## Minimum silicide sheet resistance over a shallow junction

A self-aligned silicide is made from the silicon that it covers. A thicker film has a lower sheet resistance, but it also brings the silicide closer to the junction below. If the silicide must stay a fixed distance above the junction, the silicon available for reaction sets a lower limit to the sheet resistance. This section derives that limit for a source or drain region raised by epitaxy before the metal is deposited.

### Premises and conventions

The depth $z$ is measured downward from the surface that the silicon substrate had before epitaxy. Epitaxy adds silicon of thickness $h$, so the raised surface lies at $z=-h$. The metallurgical junction lies at $z=x_j$. The derivation rests on five premises.

1. **One-dimensional reaction.** All layers are flat and laterally uniform. Atoms move along $z$ alone, and the area of the film does not change.
2. **Conserved atoms.** The metal M reacts with silicon to form the dense compound MSi$_r$, with $r$ silicon atoms per metal atom. The symbol $t$ denotes the thickness of the metal that reacts. Any unreacted metal is removed. No silicon is supplied from elsewhere, and neither element is lost from the film.
3. **Consumption from the top.** The reaction consumes silicon from the raised surface downward. Epitaxial and substrate silicon have the same atomic density.
4. **Fixed junction and leakage margin.** Epitaxy and silicidation leave the junction at $z=x_j$. The lower silicide interface, at $z=z_b$, must satisfy
$$z_b\le x_j-m ,$$
where $m\ge 0$ is the leakage margin.
5. **Fixed resistivity.** The silicide has a resistivity $\rho$ that does not depend on its thickness. The sheet resistance $R_s$ is that of the silicide film alone.

### Step 1: silicon consumed and silicide formed

Let $n_M$ be the number of metal atoms per volume in the metal, $n_{Si}$ the number of silicon atoms per volume in silicon, and $n_s$ the number of metal atoms per volume in the silicide. Let $s$ be the thickness of silicon consumed and $\tau$ the thickness of silicide formed.

Since the area is fixed, atoms can be counted per unit area. The metal atoms in the reacted metal all enter the silicide:
$$n_M t=n_s\tau .$$
The silicide contains $r$ silicon atoms for each metal atom, and these come from the consumed silicon:
$$n_{Si}s=r\,n_s\tau .$$

The first equation gives $\tau$. Its insertion into the second gives $s$:
$$\tau=\frac{n_M}{n_s}\,t,\qquad s=\frac{r\,n_M}{n_{Si}}\,t .$$

Both thicknesses are proportional to $t$. The two dimensionless coefficients are therefore
$$a=\frac{s}{t}=\frac{r\,n_M}{n_{Si}},\qquad b=\frac{\tau}{t}=\frac{n_M}{n_s}.$$

Here $a$ is the silicon thickness consumed per unit metal thickness, and $b$ is the silicide thickness formed per unit metal thickness. Their ratio is
$$\frac{a}{b}=\frac{r\,n_s}{n_{Si}} .$$

The density of the metal has cancelled. The numerator $r\,n_s$ is the number of silicon atoms per volume in the silicide, so $a/b$ compares the silicon density of the silicide with that of silicon itself.

### Step 2: the silicon budget

The reaction starts at $z=-h$ and consumes a thickness $at$. The lower interface therefore lies at
$$z_b=-h+at .$$

The leakage condition becomes
$$-h+at\le x_j-m ,$$
or
$$at\le D,\qquad D=x_j+h-m .$$

The length $D$ is the silicon budget: the greatest thickness of silicon, measured from the raised surface, that may be consumed. A silicide film can satisfy the condition if $D>0$. The admissible metal thicknesses are then
$$0<t\le t_{\max},\qquad t_{\max}=\frac{D}{a}.$$

Epitaxy enlarges the budget by its full thickness $h$, because it raises the starting surface while the junction stays in place.

### Step 3: sheet resistance and its minimum

A film of thickness $\tau$, length $L$ and width $w$, with current along its length, has resistance $\rho L/(w\tau)$. For a square, $L=w$, and the resistance is the sheet resistance
$$R_s=\frac{\rho}{\tau}=\frac{\rho}{b\,t}.$$

Its derivative is
$$\frac{dR_s}{dt}=-\frac{\rho}{b\,t^2}<0 .$$

The sheet resistance falls strictly as $t$ grows. Its minimum over the admissible interval is thus reached at the upper end, $t=t_{\max}$, where the lower interface lies exactly at the margin. Substitution gives
$$\boxed{R_{s,\min}=\frac{\rho\,a}{b\,(x_j+h-m)}}$$

Without epitaxy, $h=0$, and for $x_j>m$ the limit is
$$R_{s,\min}^{(0)}=\frac{\rho\,a}{b\,(x_j-m)} .$$

### Step 4: a check from the position of the film

The same result follows from the positions of the two silicide surfaces. At the limit, the lower surface lies at $z_b=x_j-m$. The film has thickness $bt_{\max}$, and the reaction has consumed silicon of thickness $at_{\max}$. The upper surface of the film therefore lies at
$$z_t=-h-(b-a)\,t_{\max}.$$

For $b>a$ this is above the raised silicon surface. The sheet conductance is the conductivity integrated through the film:
$$\frac{1}{R_{s,\min}}=\int_{z_t}^{z_b}\frac{dz}{\rho}
=\frac{x_j-m+h+(b-a)D/a}{\rho}.$$

Since $x_j-m+h=D$, the numerator is $D+(b/a-1)D=bD/a$. The reciprocal is the boxed formula.

### Step 5: what the epitaxy contributes

The limiting sheet conductance is linear in the epitaxial thickness:
$$\frac{1}{R_{s,\min}}=\frac{b}{\rho a}\,(x_j-m+h).$$

Equal increments of $h$ therefore add equal increments of sheet conductance. The corresponding change in resistance is
$$\frac{\partial R_{s,\min}}{\partial h}
=-\frac{\rho a}{b\,D^2}=-\frac{R_{s,\min}}{D}.$$

The resistance gained per unit of epitaxy thus becomes smaller in magnitude as the budget grows. For $x_j>m$, the ratio of the limits with and without epitaxy is
$$\frac{R_{s,\min}}{R_{s,\min}^{(0)}}=\frac{x_j-m}{x_j-m+h}.$$

This ratio contains neither the resistivity nor the reaction coefficients. It is fixed by the three lengths.

The linear relation can also be solved for the epitaxy required by a target $R^*$. The condition $R_{s,\min}\le R^*$ gives
$$h\ge h^*=\frac{\rho a}{bR^*}-(x_j-m).$$
If $h^*$ is negative or zero and $x_j>m$, the target can be met without epitaxy.

### Step 6: the phase sequence of a monosilicide

For a monosilicide, $r=1$. Suppose that, during the reaction, a fraction $f_1$ of the metal atoms is in M$_2$Si, a fraction $f_2$ is in MSi, and the rest is still metal. Each metal atom in M$_2$Si has taken up half a silicon atom, and each metal atom in MSi has taken up one. The silicon consumed at that stage is
$$s=\left(\frac{f_1}{2}+f_2\right)at\le at ,$$
because $f_1+f_2\le1$. With these phases, the interface never passes the depth that it has when all the metal is in MSi. A metal thickness chosen for the final monosilicide therefore respects the margin throughout the reaction.

A later conversion of the entire film to MSi$_2$ changes this conclusion. Each metal atom then takes up two silicon atoms, so the total consumption is $2at$. For a film made at the limit, $at=D$, and the interface moves to a depth $2D$ below the raised surface. The junction lies at a depth $x_j+h$ below that surface. The interface passes the junction if
$$2D>x_j+h\quad\Longleftrightarrow\quad x_j+h>2m .$$
The limit derived for MSi thus requires that the film remain MSi in later process steps.

### Step 7: thickness tolerances

Let the metal thickness vary from place to place between $t(1-\delta)$ and $t(1+\delta)$, and the epitaxial thickness between $h(1-\eta)$ and $h(1+\eta)$, where $0\le\delta<1$ and $0\le\eta<1$. Here $t$ and $h$ are nominal values. The variations are taken to be gradual enough for the one-dimensional relations to hold at each place, and any combination of the extremes may occur.

The silicide comes closest to the junction where the metal is thickest and the epitaxy thinnest. The margin is kept everywhere if
$$a\,t(1+\delta)\le D_\eta,\qquad D_\eta=x_j+h(1-\eta)-m ,$$
with $D_\eta>0$. The largest nominal metal thickness is therefore
$$t_{tol}=\frac{D_\eta}{a(1+\delta)}.$$

The local sheet resistance is highest where the metal is thinnest, and is there $\rho/[bt(1-\delta)]$. This value also falls with $t$, so its least admissible value is obtained at $t=t_{tol}$:
$$R_{tol}=\frac{\rho a}{bD_\eta}\,\frac{1+\delta}{1-\delta}.$$

The metal tolerance enters twice. The factor $1+\delta$ comes from protecting the junction at the thickest place, and the factor $1/(1-\delta)$ from the resistance at the thinnest. For $\delta=\eta=0$, the formula returns to the boxed result.

### Numerical illustration: a monosilicide on a raised junction

Consider a model monosilicide with the stoichiometry of NiSi on a junction with 20 nm of raised silicon epitaxy. The junction depth is 35 nm below the original substrate surface, and the leakage margin is 20 nm. The reaction coefficients $a=$ 1.8 and $b=$ 2.2 and the resistivity $\rho=$ 1.5 × 10⁻⁵ Ω cm are assumed. The resulting resistances belong to this model.

The silicon budget is
$$D=x_j+h-m,$$
which equals 35 nm. The largest metal thickness, $D/a$, is 19.4 nm, and it forms 42.8 nm of silicide. The boxed formula then gives the minimum sheet resistance:

**$R_{s,\min}=$ 3.51 Ω per square.**

The same junction without epitaxy has the following limit:

| Quantity | Without epitaxy | With epitaxy |
|---|---:|---:|
| Silicon budget (nm) | 15 | 35 |
| Largest metal thickness (nm) | 8.33 | 19.4 |
| Silicide thickness (nm) | 18.3 | 42.8 |
| Minimum sheet resistance (Ω per square) | 8.18 | 3.51 |

The epitaxy lowers the limit by a factor of 2.33. For a target of 5 Ω per square, the required epitaxial thickness is 9.55 nm, which is less than the thickness provided.

Step 5 is illustrated by the plot of $R_{s,\min}$ against the epitaxial thickness $h$, with the junction depth fixed at 35 nm, the leakage margin at 20 nm, and $a$, $b$ and $\rho$ at their assumed values. The curve falls steeply at first and then flattens, so each further nanometre of epitaxy lowers the resistance by less. It meets the target of 5 Ω per square at $h^*=$ 9.55 nm.

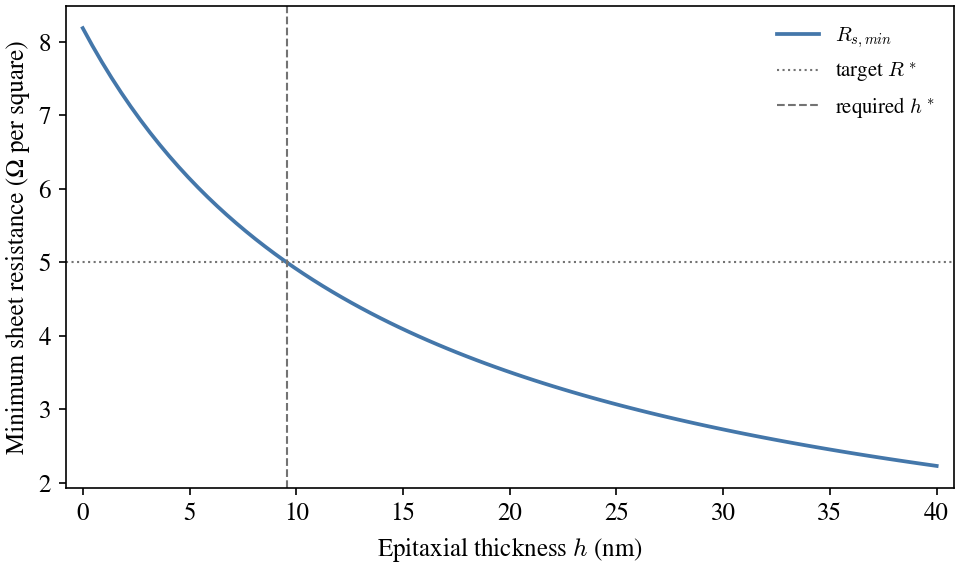

With fractional tolerances $\delta=$ 0.05 for the metal and $\eta=$ 0.1 for the epitaxy, the nominal metal thickness must be reduced to 17.5 nm. The highest local sheet resistance is then 4.11 Ω per square.

If the film made at the nominal limit were converted entirely to MSi$_2$, its lower interface would move to 70 nm below the raised surface. The junction lies 55 nm below that surface, so the converted film would pass through it.